\section*{How the logical effort of a wide AND tree grows}

An AND of $n$ inputs can be built from alternating levels of two-input NAND and two-input NOR gates. This guide derives the path logical effort of that tree as a power of $n$, compares it with one $n$-input NAND, and then sizes a path. At each \textbf{Predict}, cover the text below and commit to an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item All gates are static complementary CMOS with one channel length. Each input drives one nMOS and one pMOS transistor.
\item A conducting transistor is a linear resistor. An nMOS transistor of relative width $w$ has resistance $R/w$, and a pMOS transistor of the same width has $\mu R/w$. This defines $\mu>0$.
\item The gate capacitance of either type is $C_g w$. Wires and the internal nodes of transistor stacks carry no capacitance.
\item Every gate is sized for equal worst-case pull-up and pull-down resistance. In the worst case, one branch of a parallel network conducts.
\item Delay runs from a step at the input to the half-supply crossing at the output. The delay of a path is the sum of its stage delays.
\item Widths may take any positive value.
\end{itemize}

The reference inverter has an nMOS transistor of width $1$ and a pMOS transistor of width $\mu$. Both then have resistance $R$, and the input capacitance is
\begin{equation}
C_0=(1+\mu)C_g .
\end{equation}
The logical effort $g$ of a gate input is its capacitance divided by the input capacitance of an inverter with the same output resistance.

To see why this ratio matters, take a gate with output resistance $R$ and multiply all its widths by $s$. Its resistance becomes $R/s$ and its input capacitance becomes $C_{\rm in}=s\,g\,C_0$. Let it drive an external load $C_{\rm out}$ in addition to its own output capacitance $s\,p\,C_0$, which also scales with the widths. The exponential response of a resistor and a capacitor reaches half its swing after $\ln 2$ time constants, so
\begin{equation}
t=\ln 2\,\frac{R}{s}\left(C_{\rm out}+s\,p\,C_0\right).
\end{equation}
Divide by the time unit $\tau=\ln 2\,RC_0$ and use $sC_0=C_{\rm in}/g$:
\begin{equation}
\frac{t}{\tau}=g\,h+p,\qquad h=\frac{C_{\rm out}}{C_{\rm in}} .
\label{delay}
\end{equation}
The term $gh$ is the stage effort. The term $p$ does not depend on $s$.

\subsection*{2. The logical effort of each gate}

\textbf{Predict.} In a $k$-input NAND the nMOS transistors are in series and the pMOS transistors are in parallel. Which widths give both networks the resistance $R$?

The $k$ series transistors must satisfy $kR/w=R$, so each nMOS transistor has width $k$. One conducting pMOS transistor must satisfy $\mu R/w=R$, so each has width $\mu$. One input therefore sees the capacitance $(k+\mu)C_g$, and
\begin{equation}
g_{{\rm NAND}k}=\frac{k+\mu}{1+\mu}.
\label{nand}
\end{equation}

In a $k$-input NOR the networks change places. One conducting nMOS transistor gives width $1$. The series pMOS transistors must satisfy $k\mu R/w=R$, which gives width $k\mu$. Hence
\begin{equation}
g_{{\rm NOR}k}=\frac{1+k\mu}{1+\mu}.
\label{nor}
\end{equation}

For $k=2$ the two values are
\begin{equation}
g_{\rm NAND2}=\frac{2+\mu}{1+\mu},\qquad
g_{\rm NOR2}=\frac{1+2\mu}{1+\mu}.
\end{equation}

\subsection*{3. Why the alternating tree is an AND}

Let the bits $x_i$ take the values $0$ and $1$. Then NAND is $1-x_1x_2$, and NOR is $(1-y_1)(1-y_2)$.

\textbf{Predict.} What comes out when two NAND2 gates feed one NOR2 gate?

Put $y_1=1-x_1x_2$ and $y_2=1-x_3x_4$ into the NOR expression:
\begin{equation}
(1-y_1)(1-y_2)=x_1x_2x_3x_4 .
\end{equation}
One pair of levels is thus a four-input AND. Four such blocks can feed another block of the same kind, and the product then contains four times as many bits. By induction, $m$ pairs of levels form the AND of
\begin{equation}
n=4^m
\end{equation}
inputs. The number of levels is
\begin{equation}
N=2m=\log_2 n ,
\end{equation}
which is even, as the construction requires. The first level is NAND2 and the last is NOR2.

\subsection*{4. From a product of gates to a power of $n$}

The path logical effort $G$ is the product of the logical efforts met on the way from one input to the output. Every path through the tree crosses $m$ NAND2 gates and $m$ NOR2 gates, so all paths have the same $G$.

\textbf{Predict.} The number of factors grows as the logarithm of $n$. What kind of function of $n$ is their product?

Collect the two gates of one pair into
\begin{equation}
q=g_{\rm NAND2}\,g_{\rm NOR2}
=\frac{(2+\mu)(1+2\mu)}{(1+\mu)^2}.
\end{equation}
Then $G_{\rm tree}=q^m$ with $m=\tfrac12\log_2 n$. Write $q=2^{\log_2 q}$ and exchange the order of the exponents:
\begin{equation}
G_{\rm tree}=2^{\frac12(\log_2 q)(\log_2 n)}
=\left(2^{\log_2 n}\right)^{\frac12\log_2 q}.
\end{equation}
The bracket equals $n$. This gives the power law
\begin{equation}
\boxed{\,G_{\rm tree}=n^{a},\qquad
a=\frac12\log_2\frac{(2+\mu)(1+2\mu)}{(1+\mu)^2}\,}
\label{law}
\end{equation}
for $n=4^m$. With $\mu=2$ the exponent is $a=0.576$.

\subsection*{5. How far can $\mu$ move the exponent?}

\textbf{Predict.} A larger $\mu$ makes the NOR2 gate worse and the NAND2 gate better. Does $a$ grow without bound, or do the two changes compensate?

Expand the numerator of $q$ and separate twice the denominator:
\begin{equation}
2+5\mu+2\mu^2=2(1+\mu)^2+\mu .
\end{equation}
Therefore
\begin{equation}
q=2+\frac{\mu}{(1+\mu)^2}.
\label{qform}
\end{equation}
The fraction is positive. It is at most $\tfrac14$, because $(1+\mu)^2-4\mu=(1-\mu)^2\ge 0$, with equality at $\mu=1$. So $2<q\le\tfrac94$, and
\begin{equation}
\frac12<a\le\log_2\frac32=0.585.
\label{bounds}
\end{equation}
The two changes do compensate. For every positive $\mu$ the exponent stays in this narrow interval, below $1$.

\subsection*{6. Comparison with one wide NAND}

The same AND function results from one $n$-input NAND followed by an inverter. The inverter has $g=1$, so equation~\eqref{nand} with $k=n$ gives
\begin{equation}
G_{\rm wide}=\frac{n+\mu}{1+\mu}.
\end{equation}
This grows linearly in $n$, with slope $1/(1+\mu)$.

\textbf{Predict.} The tree has the smaller exponent. Does it have the smaller logical effort at every $n$?

Treat $n\ge1$ as continuous and study the difference
\begin{equation}
\Delta(n)=n^a-\frac{n+\mu}{1+\mu}.
\end{equation}
Four facts settle its sign when $\mu\ge1$.
\begin{enumerate}
\item At $n=1$ both terms equal $1$, so $\Delta(1)=0$.
\item The initial slope is $\Delta'(1)=a-1/(1+\mu)$. It is positive, since $a>\tfrac12$ and $1/(1+\mu)\le\tfrac12$.
\item The second derivative is $a(a-1)n^{a-2}$. It is negative, since $0<a<1$, so $\Delta$ is strictly concave.
\item As $n\to\infty$ the linear term outgrows $n^a$, so $\Delta\to-\infty$.
\end{enumerate}
By facts 1, 2 and 4, $\Delta$ rises above zero and later falls below it, so it has a zero $n_*>1$. A strictly concave function has at most two zeros, and $n=1$ is one of them, so $n_*$ is unique. Hence
\begin{equation}
G_{\rm tree}>G_{\rm wide}\ \ (1<n<n_*),\qquad
G_{\rm tree}<G_{\rm wide}\ \ (n>n_*).
\end{equation}
The smaller exponent decides the comparison beyond $n_*$. Below $n_*$, the small slope $1/(1+\mu)$ favours the wide gate.

\subsection*{7. What the path effort says about delay}

Logical effort is one part of the delay. The number of stages and the load also enter. Number the stages $1$ to $N$, with input capacitances $C_1,\dots,C_N$, and let $C_{N+1}$ be the final load. In both circuits each gate output drives one gate input or the final load, so $h_i=C_{i+1}/C_i$. The intermediate capacitances cancel in the product of the stage efforts $f_i=g_ih_i$:
\begin{equation}
\prod_{i=1}^{N} f_i=G\,\frac{C_{N+1}}{C_1}=GH,\qquad H=\frac{C_{N+1}}{C_1}.
\end{equation}

\textbf{Predict.} The product of the stage efforts is fixed. How should they be divided to make their sum smallest?

The arithmetic mean of positive numbers is at least their geometric mean, with equality when all are equal. The smallest effort delay, in units of $\tau$, is therefore
\begin{equation}
D=N\,(GH)^{1/N},
\label{min}
\end{equation}
reached when every stage has the effort $f=(GH)^{1/N}$. The sizes follow from
\begin{equation}
C_{i+1}=\frac{f}{g_i}\,C_i .
\label{sizes}
\end{equation}
After $N$ steps this gives $C_{N+1}=f^N C_1/G=HC_1$, which is the required load. In the tree, all gates of one level receive the same size, so every path meets the condition at once. The terms $p$ in equation~\eqref{delay} do not depend on the sizes and leave this optimum unchanged.

For the tree, $N=\log_2 n$. For the wide NAND with its inverter, $N=2$.

\subsection*{8. Illustration: a 64-input all-ones detector}

Consider a model 4H-SiC CMOS logic family with an assumed resistance ratio $\mu=7$. The detector outputs $1$ when all 64 input bits are $1$, so it is an AND with $n=64=4^3$. The tree has three pairs of levels, six levels in all. Let the load be $H=16$ times the capacitance of one detector input.

The gate efforts are $g_{\rm NAND2}=1.125$ and $g_{\rm NOR2}=1.875$. Their product is $q=2.109$, and equation~\eqref{law} gives
\begin{equation}
a=0.5384,\qquad G_{\rm tree}=64^{\,a}=9.386.
\end{equation}

\textbf{Predict.} Is this smaller than the logical effort of a single 64-input NAND?

The wide gate has
\begin{equation}
G_{\rm wide}=\frac{64+7}{1+7}=8.875,
\end{equation}
which is smaller than $G_{\rm tree}$. The crossover for this $\mu$ lies at $n_*=74.5$, above the width of the detector. The next tree with an even number of levels has $n=256$ inputs and lies beyond the crossover. There the tree has $G_{\rm tree}=19.8$, against $G_{\rm wide}=32.9$.

The plot below shows both path logical efforts against the number of inputs for $\mu=7$, with $n$ treated as continuous, although the tree itself exists only at $n=4^m$. On the logarithmic axes the power law of the tree is a straight line, while the curve of the wide gate starts flatter and steepens. The two meet at $n=1$ and again at $n_*$, beyond which the tree has the smaller logical effort.

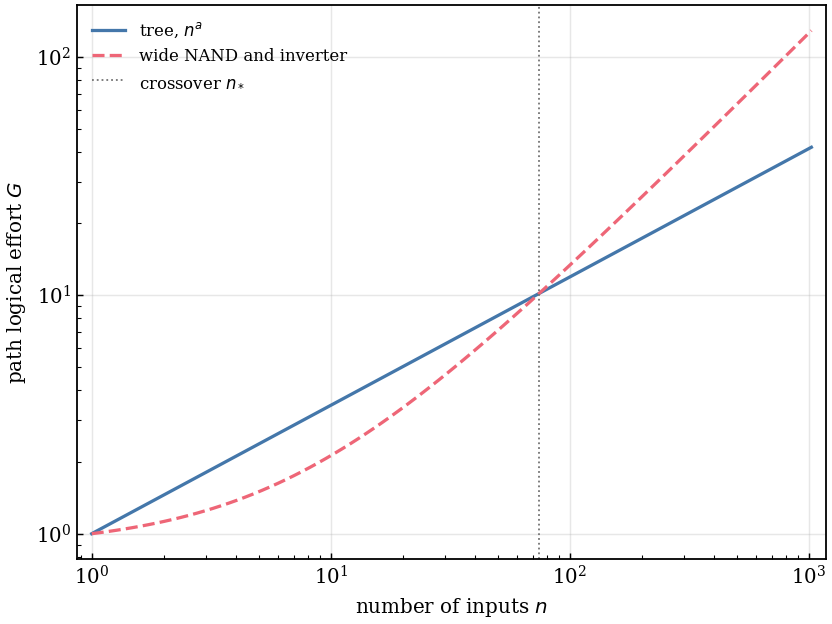

\textbf{Predict.} At 64 inputs the tree has the larger logical effort. Must it also have the larger effort delay?

Equation~\eqref{min} with $N=6$ for the tree and $N=2$ for the wide gate gives
\begin{equation}
D_{\rm tree}=6\,(G_{\rm tree}H)^{1/6}=13.8,\qquad
D_{\rm wide}=2\,(G_{\rm wide}H)^{1/2}=23.8.
\end{equation}
The tree has the smaller effort delay, because it spreads the path effort over more stages. The load at which the two delays agree follows from $3(G_{\rm tree}H)^{1/6}=(G_{\rm wide}H)^{1/2}$. Raise both sides to the sixth power and solve for $H$:
\begin{equation}
H_*=27\sqrt{\frac{G_{\rm tree}}{G_{\rm wide}^{3}}}=3.13.
\end{equation}
The ratio $D_{\rm wide}/D_{\rm tree}$ is proportional to $H^{1/3}$, so the tree has the smaller effort delay for every $H>H_*$.

Each stage of the sized tree carries the effort $f=2.31$. Equation~\eqref{sizes} then fixes the input capacitance of every level, relative to a detector input:

\begin{center}
\begin{tabular}{lll}
Level & Gate & $C_i/C_1$ \\ \hline
1 & NAND2 & 1 \\
2 & NOR2 & 2.05 \\
3 & NAND2 & 2.52 \\
4 & NOR2 & 5.16 \\
5 & NAND2 & 6.35 \\
6 & NOR2 & 13.0 \\
Load & & 16
\end{tabular}
\end{center}

The last row returns the prescribed load. For this model detector, the wide NAND has the lower logical effort, while the tree has the lower effort delay at the chosen load.